STOPPING MUONS AND PROTONS IN A THIN CELL: RATIO OF THE LARGEST CHARGES

1. Premises and conventions

Geometry. The collecting volume is a silicon layer of thickness t. Tracks are straight and normal to the layer, so the longest path inside it is t.

Symbols. E is kinetic energy, v is speed, m_p and m_μ are the masses of proton and muon. The mass ratio is r = m_μ/m_p, with 0 < r < 1. The muon is the positive one, so both particles carry the charge +e.

(P1) Continuous slowing down. A particle loses energy at the rate S = −dE/dz > 0 along its path. The function S(E) is continuous for E > 0, and 1/S is integrable down to E = 0. The range is then finite:
  R(E) = ∫₀^E dE′/S(E′).

(P2) Equal-velocity scaling. At the same speed, muon and proton have the same S in the layer.

(P3) Local power law. For protons
  R_p(E) = α E^p, with α > 0 and p > 0,
for all energies whose range lies between t and t/r. Section 4 shows why this interval is the one required.

(P4) Charge. The lost energy creates electron-hole pairs at a mean cost w per pair, equal for both particles. The pairs made inside the layer are all collected, and none from outside. Energy released by the decay of a muon at rest is not counted.

"Stopping particle" means a particle that comes to rest inside the layer or exactly at its back face. The quantity sought is the largest energy that such a particle leaves in the layer, first for a proton, then for a muon.

2. Stopping power of the muon

For a particle of mass M,
  E/M = (γ − 1)c², γ = 1/√(1 − v²/c²).
The right side depends on v alone and increases with v. Equal speed is therefore the same condition as equal E/M.

A muon of energy E has E/m_μ. The proton with the same speed has energy E′ with E′/m_p = E/m_μ, so
  E′ = E m_p/m_μ = E/r.

By (P2) the two stopping powers agree:
  S_μ(E) = S_p(E/r).   (1)

No low-speed expansion of the kinetic energy was used.

3. Range of the muon

Insert (1) into the range integral:
  R_μ(E) = ∫₀^E dE′/S_p(E′/r).
Substitute E′ = r u, dE′ = r du. The upper limit becomes u = E/r:
  R_μ(E) = r ∫₀^(E/r) du/S_p(u) = r R_p(E/r).   (2)

Two factors of r appear in (2), with separate origins. The one inside the argument selects the proton of equal speed. The one in front arises because, for a given change of speed, the muon has r times the energy to lose at the same rate of loss per length.

With (P3), as long as E/r lies in the fitted energy interval,
  R_μ(E) = r α (E/r)^p = α r^(1−p) E^p.   (3)

The muon range has the same exponent p as the proton range. Its coefficient is α r^(1−p) in place of α.

4. Largest energy left by a stopping particle

A stopping particle leaves its whole kinetic energy in the layer. It stops there if and only if R(E) ≤ t.

Since dR/dE = 1/S > 0, the range increases strictly with energy. The condition R(E) ≤ t is therefore an upper bound on E, and the largest admissible energy solves R(E) = t. The particle of that energy comes to rest at the back face.

Proton. From α E^p = t,
  E_p = (t/α)^(1/p).   (4)

Muon. From (2), R_μ(E) = t means
  R_p(E/r) = t/r.
The equal-speed proton has the range t/r, which is longer than t because r < 1. With the power law,
  α (E/r)^p = t/r
  E/r = (t/(rα))^(1/p)
  E_μ = r · r^(−1/p) · (t/α)^(1/p) = r^(1 − 1/p) (t/α)^(1/p).   (5)

Dividing (5) by (4) gives the result:
  E_μ/E_p = (m_μ/m_p)^(1 − 1/p) ≡ G.   (6)

The range function was evaluated at two points, R_p = t for the proton and R_p = t/r for the muon. This is why (P3) asks for the fit between these ranges. The coefficient α cancels from the ratio, as does t while p is held fixed.

5. From energy to charge

By (P4), a deposited energy D gives D/w pairs and the collected charge
  Q = e D/w.
The factor e/w is common to both particles, so
  Q_μ/Q_p = E_μ/E_p = r^(1 − 1/p).   (7)

Here Q_μ and Q_p are the largest charges from stopping particles. Section 9 compares them with charges from particles that leave the layer.

6. The same result read along the track

Let e_p(x) be the energy of a proton whose residual range is x, and e_μ(x) that of a muon. These functions are the inverses of R_p and R_μ. Solving R_μ(E) = x with (2) gives R_p(E/r) = x/r, hence
  e_μ(x) = r e_p(x/r).   (8)

For a muon at residual range y, the fit applies while y/r ≥ t, that is, for y ≥ r t. In this part of the track
  e_μ(y) = r (y/(rα))^(1/p).   (9)

Check by differentiation. Along the track, de_μ/dy must equal S_μ. From (9),
  de_μ/dy = (1/(αp)) (y/(rα))^(1/p − 1).
The proton stopping power in the fit is
  S_p(E) = 1/(dR_p/dE) = E^(1−p)/(αp).   (10)
By (1), S_μ = (e_μ/r)^(1−p)/(αp). Since e_μ/r = (y/(rα))^(1/p), this is
  S_μ = (1/(αp)) (y/(rα))^((1−p)/p),
and (1−p)/p = 1/p − 1. The two expressions agree.

At y = r t, equation (8) gives e_μ = r e_p(t) = r E_p. There the muon has the speed with which the stopping proton entered. Its last stretch, of length r t, repeats the speeds of the whole proton track and deposits r E_p. The preceding stretch, of length (1 − r)t, deposits the rest, E_μ − r E_p, at higher speeds.

The ratio therefore compares two averages of the same function. The proton's mean loss per length is E_p/t. The muon's is
  E_μ/t = e_p(t/r)/(t/r),
which is the mean loss per length of a proton over its last t/r of path. Thus G is the proton's mean loss over its last t/r, divided by its mean loss over its last t.

7. Which exponent a local fit has to supply

Drop (P3) for the moment and keep (P1) and (P2). Equation (8) at x = t gives
  G = r e_p(t/r)/e_p(t).   (11)

Define an exponent from the two end points:
  p̄ = ln(1/r) / ln[e_p(t/r)/e_p(t)].   (12)
The denominator is positive because e_p increases. Rearranged, (12) reads e_p(t/r)/e_p(t) = r^(−1/p̄), and (11) becomes
  G = r^(1 − 1/p̄).   (13)

So (6) holds for any range function allowed by (P1), provided that p is the slope of the straight line through the two end points in a plot of ln R_p against ln E.

Relation to the tangent slope. Let n(x) = d ln R_p/d ln E, taken at range x. Then d ln e_p/d ln x = 1/n(x), and integration from t to t/r gives
  1/p̄ = [1/ln(1/r)] ∫ from t to t/r of (1/n(x)) dx/x.   (14)
The exponent p̄ is the harmonic mean of the tangent slope, weighted uniformly in ln x. If n is constant, p̄ = n = p, as in (P3).

Example with a varying slope. In scaled units let
  S_p(E) = √E/(1 + E).
This model stopping power rises for E < 1 and falls for E > 1. Its range is
  R_p(E) = ∫₀^E (1 + u)/√u du = 2√E + (2/3)E^(3/2),
and its tangent slope is
  n = E/(S_p R_p) = (1 + E)/(2 + 2E/3).
The derivative of n with respect to E is (4/3)/(2 + 2E/3)² > 0. The slope increases from 1/2 at low energy towards 3/2 at high energy. By (14), p̄ then exceeds the tangent slope at range t. Since r < 1, r^(1 − 1/p) decreases with p, so the tangent slope at t would give too large a ratio in this model.

8. Direction and sensitivity of the ratio

Take the logarithm of (6):
  ln G = (1 − 1/p) ln r, with ln r < 0.

• p > 1: the bracket is positive, so G < 1. The stopping proton has the larger maximum.
• p = 1: G = 1.
• p < 1: the bracket is negative, so G > 1. The stopping muon has the larger maximum.

Equation (10) supplies the reason. In the fitted interval S_p varies as E^(1−p). For p < 1 it increases with energy, and the muon, which traverses the higher speeds, gains on average. For p > 1 it decreases with energy, and the muon loses.

Differentiation of ln G with respect to p gives
  dG/dp = G ln r/p².   (15)
A small error δp in the fitted exponent changes the ratio by the fraction (ln r/p²) δp to first order. Its sign is opposite to that of δp.

9. Stopping maximum and crossing particles

A proton entering with residual range x > t leaves the layer with residual range x − t. It deposits
  D_p(x) = e_p(x) − e_p(x − t),
  dD_p/dx = S_p(e_p(x)) − S_p(e_p(x − t)).   (16)

Case p > 1, with the power law extended to all energies. By (10), S_p falls with energy, so the difference in (16) is negative. D_p decreases from its value E_p at x = t, and no crossing proton leaves more than E_p. The muon range (3) has the same exponent, so the same argument applies to it. In this case G is also the ratio of the maxima over all normal tracks.

Case p < 1, with the local fit. Let k = 1/r and q = 1/p > 1, and let k ≥ 2. Consider a proton that enters with residual range kt, hence with the speed of the muon in (5). It leaves with residual range (k − 1)t ≥ t, so both end points lie in the fit:
  D_p(kt) = E_p [k^q − (k − 1)^q].   (17)
The stopping muon leaves E_μ = E_p k^(q−1). Compare the two:
  k^q − k^(q−1) = k^(q−1)(k − 1) > (k − 1)^(q−1)(k − 1) = (k − 1)^q.
Therefore k^q − (k − 1)^q > k^(q−1), that is,
  D_p(kt) > E_μ > E_p.   (18)

For p < 1 the ratio G compares stopping particles with each other, and by (18) the crossing proton exceeds both stopping maxima. A critical charge set between Q_μ and e D_p(kt)/w would be out of reach for stopping muons and within reach of crossing protons.

Both curves fall through 1 at p = 1, where the order of the three energies reverses. They show the largest energy left by a stopping muon and the energy left by a crossing proton of the same entry speed, each divided by E_p, against the exponent p at the fixed mass ratio r = 0.1126. Below p = 1 the crossing proton leaves the most and the stopping proton the least; above it the stopping proton leaves the most.

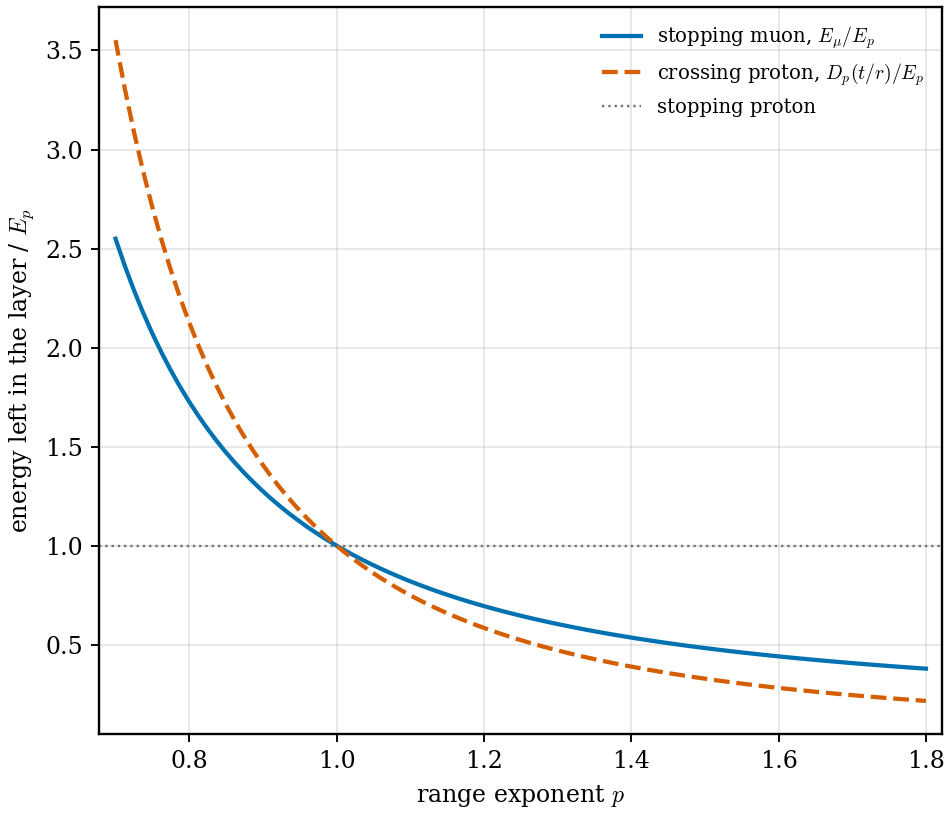

10. Numerical illustration: a model 28 nm SRAM cell

Given: collection depth t = 300 nm, muon mass 0.1134289 u. The mass ratio is r = 0.1126, and 1/r = 8.88.

Assumed for the model: a locally fitted exponent p = 0.9, a proton range of 1000 nm at 100 keV to fix α, and a pair energy w = 3.6 eV. The fit is taken to hold for proton ranges from t = 300 nm to t/r = 2660 nm.

Proton. With α = R₀/E₀^p, equation (4) becomes
  E_p = E₀ (t/R₀)^(1/p) = 26.2 keV.

Ratio. Equation (6) gives
  G = r^(1 − 1/p) = 1.27.

Muon. Equation (5) gives
  E_μ = G E_p = 33.5 keV.
The proton of equal speed has energy E_μ/r = 297 keV and range t/r. The proton energies used in the fit therefore run from 26.2 to 297 keV.

Charge. With Q = eE/w,
  Q_p = 1.17 × 10⁻¹⁵ C, or 7290 pairs;
  Q_μ = 1.49 × 10⁻¹⁵ C, or 9290 pairs.

Crossing proton. Equation (17) gives D_p(t/r) = 36.9 keV, or 1.64 × 10⁻¹⁵ C, which is above the stopping muon's value, as (18) requires.

In this model the largest charge from a stopping muon is 1.27 times that from a stopping proton.